# Roothaan's coupling operators: one eigenvalue equation for the π shells of triplet O₂

## Problem

Take a model of the six π electrons of O₂ in the configuration $\pi_u^4\pi_g^2$, state ${}^3\Sigma_g^-$. The σ electrons are frozen and their potential is included in the one-electron operator $h$. The basis is four real orthonormal p orbitals $x_1,x_2,y_1,y_2$ on atoms 1 and 2, perpendicular to the bond, with equal orientation on both atoms.

An electric field along the bond lowers the orbitals of atom 1 by $\Delta$ and raises those of atom 2 by $\Delta$. The operator $h$ does not connect $x$ with $y$, and in either pair

$$h=h_0-\Delta\,\sigma_z-t\,\sigma_x .$$

Here $\sigma_z,\sigma_x$ are Pauli matrices in the order (atom 1, atom 2). A scalar stands for that multiple of the unit matrix.

Let $(\mu\nu|\rho\tau)$ be the Coulomb repulsion between the distributions $\mu\nu$ and $\rho\tau$. The nonzero integrals, up to permutational symmetry, are:

- on one atom, $(xx|xx)=(yy|yy)=U$, $(xy|xy)=\kappa$ and $(xx|yy)=U-2\kappa$;
- for $\mu$ and $\nu$ on different atoms, $(\mu\mu|\nu\nu)=\gamma$.

All six parameters are assumed, so every numerical result belongs to the model.

| $h_0$ | $t$ | $\Delta$ | $U$ | $\kappa$ | $\gamma$ |
|---|---|---|---|---|---|
| −80 eV | 3 eV | 1 eV | 18 eV | 1 eV | 11 eV |

Use indices $k,l$ for closed, $m,n$ for open and $v$ for empty orbitals, all real and orthonormal. With $J_{ij}=(ii|jj)$ and $K_{ij}=(ij|ij)$, Roothaan's open-shell energy is

$$E=2\sum_k h_{kk}+\sum_{kl}(2J_{kl}-K_{kl})+f\Big[2\sum_m h_{mm}+f\sum_{mn}(2aJ_{mn}-bK_{mn})+2\sum_{km}(2J_{km}-K_{km})\Big].\tag{1}$$

The fractional occupation of the open shell is $f$, with $0<f<1$. The constants $a,b$ specify the state.

**(a)** Eliminate the closed–open Lagrange multipliers, and derive one operator $F$ whose eigenvectors include both shells.

**(b)** Find $f,a,b$ for the triplet and construct $F$ for the model.

**(c)** Solve self-consistently for the orbitals, the eigenvalues, the closed–open multiplier and the total energy.

**(d)** Find the energy needed to remove an open-shell electron with frozen orbitals, the error made by dropping the multiplier from the closed-shell equation, and the solution at $\Delta=0$.

## Solution

### (a) From two coupled equations to one

**Stationarity.** Define Coulomb and exchange operators by $\langle\mu|J_i|\nu\rangle=(\mu\nu|ii)$ and $\langle\mu|K_i|\nu\rangle=(\mu i|i\nu)$. Set

$$J_C=\sum_kJ_k,\qquad J_O=f\sum_mJ_m,\qquad J_T=J_C+J_O,$$

and likewise $K_C,K_O,K_T$.

In (1), $J_{ij}=\langle i|J_j|i\rangle=\langle j|J_i|j\rangle$, and the same holds for $K_{ij}$. Varying a real orbital gives a factor 2. A double sum within one shell gives another factor 2. Hence

$$\delta E=4\sum_k\langle\delta k|A|k\rangle+4f\sum_m\langle\delta m|B|m\rangle,$$

$$A=h+2J_T-K_T,\qquad B=h+2J_C-K_C+2aJ_O-bK_O.\tag{2}$$

Impose orthonormality by subtracting $2\sum_{ij}\lambda_{ij}(\langle i|j\rangle-\delta_{ij})$ from $E$, with $i,j$ occupied. The constraints are symmetric, so take $\lambda_{ij}=\lambda_{ji}$. Then

$$A|k\rangle=\sum_l\lambda_{lk}|l\rangle+\sum_n\lambda_{nk}|n\rangle,\qquad fB|m\rangle=\sum_l\lambda_{lm}|l\rangle+\sum_n\lambda_{nm}|n\rangle.\tag{3}$$

The orbitals enter $E$, $A$ and $B$ through the projectors

$$P_C=\sum_k|k\rangle\langle k|,\qquad P_O=\sum_m|m\rangle\langle m| .$$

Rotations within a shell preserve both projectors and can diagonalise $\lambda_{lk}$ and $\lambda_{nm}$. A rotation between the shells changes the projectors, so it is not available for removing $\lambda_{mk}$.

**The closed–open multiplier.** Introduce

$$\alpha=\frac{1-a}{1-f},\qquad\beta=\frac{1-b}{1-f},\qquad G=2\alpha J_O-\beta K_O .$$

By (2), $A-B=(1-f)G$. Project the first equation of (3) on $\langle m|$ and the second on $\langle k|$:

$$\lambda_{mk}=A_{mk}=fB_{mk}.\tag{4}$$

Therefore $f(A-B)_{mk}=-(1-f)\lambda_{mk}$, which gives

$$\lambda_{mk}=-fG_{mk}.\tag{5}$$

**Coupling operators.** Define the Hermitian operators

$$L_C=P_CJ_O+J_OP_C,\qquad L_O=f(P_OJ_O+J_OP_O),\qquad L_T=L_C+L_O,$$

and $M_C,M_O,M_T$ in the same way with $K_O$ in place of $J_O$. Use $P_O|k\rangle=0$, $P_C|m\rangle=0$ and (5):

$$(2\alpha L_O-\beta M_O)|k\rangle=fP_OG|k\rangle=-\sum_n\lambda_{nk}|n\rangle,$$

$$(2\alpha L_C-\beta M_C)|m\rangle=P_CG|m\rangle=-\frac1f\sum_l\lambda_{lm}|l\rangle .$$

Adding these to $A|k\rangle$ and $B|m\rangle$ cancels the cross terms of (3). With

$$F_C=h+2J_T-K_T+2\alpha L_O-\beta M_O,$$

$$F_O=h+2J_C-K_C+2aJ_O-bK_O+2\alpha L_C-\beta M_C,$$

the equations become

$$F_C|k\rangle=\sum_l\lambda_{lk}|l\rangle,\qquad F_O|m\rangle=\frac1f\sum_n\lambda_{nm}|n\rangle.\tag{6}$$

Each operator maps its own shell into itself.

**One operator.** Define

$$\boxed{F=h+2J_T-K_T+2\alpha(L_T-J_O)-\beta(M_T-K_O)}\tag{7}$$

With $P=P_C+fP_O$ this reads $F=A-G+PG+GP$. Since $P|k\rangle=|k\rangle$, $P|m\rangle=f|m\rangle$ and $A-(1-f)G=B$,

$$F|k\rangle=F_C|k\rangle+P_CG|k\rangle,\qquad F|m\rangle=F_O|m\rangle+fP_OG|m\rangle .$$

The added terms lie inside the respective shell. By (6), $F$ therefore maps each shell into itself. It is Hermitian and unchanged by rotations within a shell, so such rotations diagonalise it there:

$$F|i\rangle=\varepsilon_i|i\rangle\qquad\text{for closed and open } i.\tag{8}$$

**Converse.** Let $w_i=1,f,0$ be the eigenvalue of $P$ for a closed, open or empty orbital. Then $F_{ij}=A_{ij}+(w_i+w_j-1)G_{ij}$, so

$$F_{vk}=A_{vk},\qquad F_{vm}=B_{vm},\qquad F_{mk}=\frac{A_{mk}-fB_{mk}}{1-f}.$$

If these three blocks vanish, (3) holds with a symmetric $\lambda$. Any self-consistent solution of (8) thus makes (1) stationary.

**Eigenvalues and energy.** The diagonal elements are

$$\varepsilon_k=A_{kk}+G_{kk},\qquad\varepsilon_m=B_{mm}+fG_{mm}.\tag{9}$$

Comparing (2) with (1) term by term gives

$$E=\sum_k(h+A)_{kk}+f\sum_m(h+B)_{mm}.\tag{10}$$

### (b) The operator for the triplet

**Orbitals.** Keep axial symmetry by using one angle for the $x$ and $y$ pairs:

$$|k\rangle=\begin{pmatrix}\cos\theta\\ \sin\theta\end{pmatrix},\qquad|m\rangle=\begin{pmatrix}-\sin\theta\\ \cos\theta\end{pmatrix},\qquad c=\cos2\theta,\quad s=\sin2\theta .$$

There are no empty orbitals. The required matrix elements are:

| | $kk$ | $mm$ | $mk$ |
|---|---|---|---|
| $\sigma_z$ | $c$ | $-c$ | $-s$ |
| $\sigma_x$ | $s$ | $-s$ | $c$ |

**State.** Fill $k_x,k_y$ doubly and put one spin-up electron in each of $m_x,m_y$. This triplet determinant is invariant under rotation about the bond and changes sign under $y\to-y$, so it is ${}^3\Sigma^-$. At $c=0$, $s=1$, the orbitals $k$ and $m$ are $\pi_u$ and $\pi_g$, and the state is ${}^3\Sigma_g^-$.

Two electrons in four spin orbitals give $f=1/2$. Label the open orbitals by $x,y$. The repulsion within the open shell of the determinant is $J_{xy}-K_{xy}$. With $K_{xx}=J_{xx}=J_{yy}$, the corresponding term of (1) is

$$\left(a-\tfrac b2\right)J_{xx}+aJ_{xy}-\tfrac b2K_{xy}.$$

The two agree for $a=1$, $b=2$. Hence

$$\alpha=0,\qquad\beta=-2,\qquad G=2K_O,\qquad F=A+2(M_T-K_O).$$

**Coulomb and exchange matrices.** Let both pairs carry the same density matrix $D$. The given integrals yield no $x$–$y$ elements, and within a pair

$$J[D]_{11}=2(U-\kappa)D_{11}+2\gamma D_{22},\qquad J[D]_{12}=0,$$

$$K[D]_{11}=(U+\kappa)D_{11},\qquad K[D]_{12}=\gamma D_{12}.$$

The 22 elements follow by exchanging the atoms.

Write $N=c\sigma_z+s\sigma_x$. Then $P_C=(1+N)/2$ and $P_O=(1-N)/2$. Insert $D=P=(3+N)/4$ for $J_T,K_T$ and $D=fP_O=(1-N)/4$ for $K_O$:

$$A=A_0-(\Delta-pc)\,\sigma_z-\left(t+\tfrac14\gamma s\right)\sigma_x,$$

$$G=\tfrac12\left[(U+\kappa)(1-c\,\sigma_z)-\gamma s\,\sigma_x\right],$$

$$B=A-\tfrac12G=A_0-\tfrac14(U+\kappa)-\left[\Delta-(U-\kappa-\gamma)c\right]\sigma_z-t\,\sigma_x .$$

The constants used here and below are:

- $A_0=h_0+\tfrac34(3U-5\kappa+4\gamma)$ = -10.25 eV
- $p=\tfrac14(3U-5\kappa-4\gamma)$ = 1.25 eV
- $q=\tfrac14(2\gamma-U-\kappa)$ = 0.75 eV
- $Y=U+\kappa-\gamma$ = 8.00 eV
- $W=2(p+q)=U-3\kappa-\gamma$ = 4.00 eV

**Coupling term.** With $P=(3+N)/4$, equation (7) becomes $F=A+\tfrac12G+\tfrac14(NG+GN)$. The Pauli matrices anticommute and square to 1, so

$$NG+GN=(U+\kappa)N-(U+\kappa)c^2-\gamma s^2 .$$

Collecting terms gives $F=A+\tfrac14Y(s^2+s\,\sigma_x)$, that is,

$$F=A_0+\tfrac14Ys^2-Z\sigma_z-X\sigma_x,\qquad Z=\Delta-pc,\quad X=t+qs.\tag{11}$$

### (c) Self-consistent solution

**Iteration.** Assign the lower eigenvector of (11) to the closed shell and the upper one to the open shell. One diagonalisation updates both:

$$(c',s')=\frac{(Z,X)}{\sqrt{Z^2+X^2}},\qquad\varepsilon_{k,m}=A_0+\tfrac14Ys^2\mp\sqrt{Z^2+X^2}.\tag{12}$$

Here $t>|q|$, so $X$ and $s'$ are positive. At self-consistency $F_{mk}=sZ-cX=0$, or

$$\Delta=c\left(\frac ts+\frac W2\right),\qquad s=\sqrt{1-c^2}.\tag{13}$$

Start from the symmetric orbitals. The last row is the root of (13).

| Cycle | $c$ | $Z$ (eV) | $X$ (eV) | $c'$ |
|---|---|---|---|---|
| 1 | 0 | 1.0000 | 3.7500 | 0.2577 |
| 2 | 0.2577 | 0.6779 | 3.7247 | 0.1791 |
| 3 | 0.1791 | 0.7762 | 3.7379 | 0.2033 |
| 4 | 0.2033 | 0.7459 | 3.7343 | 0.1959 |
| root | 0.1976 | 0.7530 | 3.7352 | 0.1976 |

At the root $s$ = 0.9803, and the orbital coefficients are $\cos\theta$ = 0.7738 and $\sin\theta$ = 0.6334. Equation (12) gives two doubly degenerate levels:

$\varepsilon_k$ = **-12.138 eV**, $\varepsilon_m$ = **-4.518 eV**.

**Multiplier.** The elements of $G$ within a pair are

$$G_{mk}=\tfrac12Ycs,\qquad G_{kk}=\tfrac12Ys^2,\qquad G_{mm}=U+\kappa-G_{kk}.$$

By (5), $\lambda_{mk}=-\tfrac14Ycs$ = **-0.3874 eV**. Check against (4):

- $A_{mk}=s(\Delta-pc)-c(t+\tfrac14\gamma s)$ = -0.3874 eV;
- $B_{mk}=s[\Delta-(U-\kappa-\gamma)c]-ct$ = -0.7749 eV, so $fB_{mk}$ = -0.3874 eV.

The converged orbitals diagonalise $F$, but neither $A$ nor $B$.

**Total energy.** Equation (10) reads $E=2(h+A)_{kk}+(h+B)_{mm}$. Inserting the matrices gives, for any $\theta$,

$$E=6h_0+\tfrac12(13U-23\kappa+17\gamma)-2(\Delta c+ts)+\tfrac12Wc^2.\tag{14}$$

At fixed $c$, positive $s$ has the lower energy. On that branch $dE/dc=0$ is (13), and $d^2E/dc^2=W+2t/s^3>0$. The root is therefore the minimum over $\theta$, which justifies the assignment of the shells. Its energy is $E$ = **-287.199 eV**.

For a check through the eigenvalues, combine (9) and (10):

$$E=2(h_{kk}+\varepsilon_k-G_{kk})+\left(h_{mm}+\varepsilon_m-\tfrac12G_{mm}\right).$$

Here $h_{kk}=h_0-\Delta c-ts$ = -83.138 eV and $h_{mm}=h_0+\Delta c+ts$ = -76.862 eV. With $G_{kk}$ = 3.844 eV and $G_{mm}$ = 15.156 eV, the sum is again -287.199 eV.

### (d) Consequences

**Removal energy.** Deleting one open-shell electron from the determinant, with all orbitals frozen, removes the terms

$$h_{mm}+\sum_k(2J_{km}-K_{km})+J_{xy}-K_{xy}=B_{mm}.$$

By (9), the energy needed is $-B_{mm}=-\varepsilon_m+\tfrac12G_{mm}$ = **12.10 eV**. It exceeds $-\varepsilon_m$ by 7.58 eV, so the open-shell eigenvalue of $F$ is not minus the removal energy.

**Dropping the multiplier.** Setting $\lambda_{mk}=0$ in the closed-shell equation of (3) makes $k$ an eigenvector of $A$; orthogonality then fixes $m$. The condition $A_{mk}=0$ reads

$$\Delta=c\left(\frac ts+p+\frac\gamma4\right).$$

Its root is $c$ = 0.1422, against 0.1976 from (13). By (14), the energy lies **15.8 meV** above the minimum.

The plot below shows both roots $c$ as functions of $\Delta$, with the other five parameters fixed at their assumed values. Dropping the multiplier replaces $W/2$ in (13) by $p+\gamma/4=W/2+Y/4$, so the orbitals are too weakly polarised at every $\Delta>0$. In a weak field the slope $dc/d\Delta$ is 0.143 eV⁻¹ instead of 0.200 eV⁻¹.

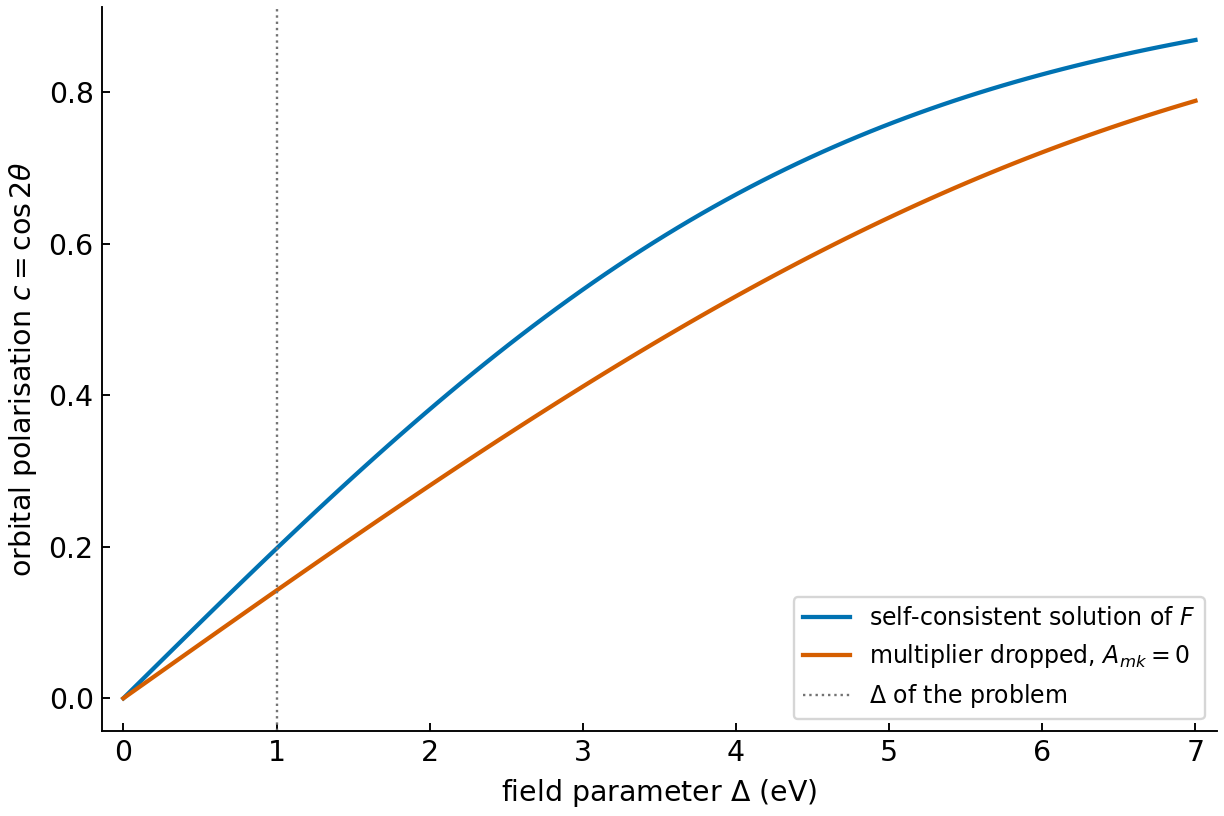

**Zero field.** For $\Delta=0$, equation (13) gives $c=0$, $s=1$: the ${}^3\Sigma_g^-$ state. The two shells have opposite parity and $\lambda_{mk}=0$. The eigenvalues are $A_0+\tfrac14Y\mp(t+q)$:

$\varepsilon(\pi_u)$ = **-12.00 eV**, $\varepsilon(\pi_g)$ = **-4.50 eV**.

The coupling term $F-A=\tfrac14Y(1+\sigma_x)$ remains although the multiplier vanishes. Relative to the eigenvalues of $A$, it raises the $\pi_u$ level by $Y/2$ = 4.00 eV and leaves the $\pi_g$ level unchanged.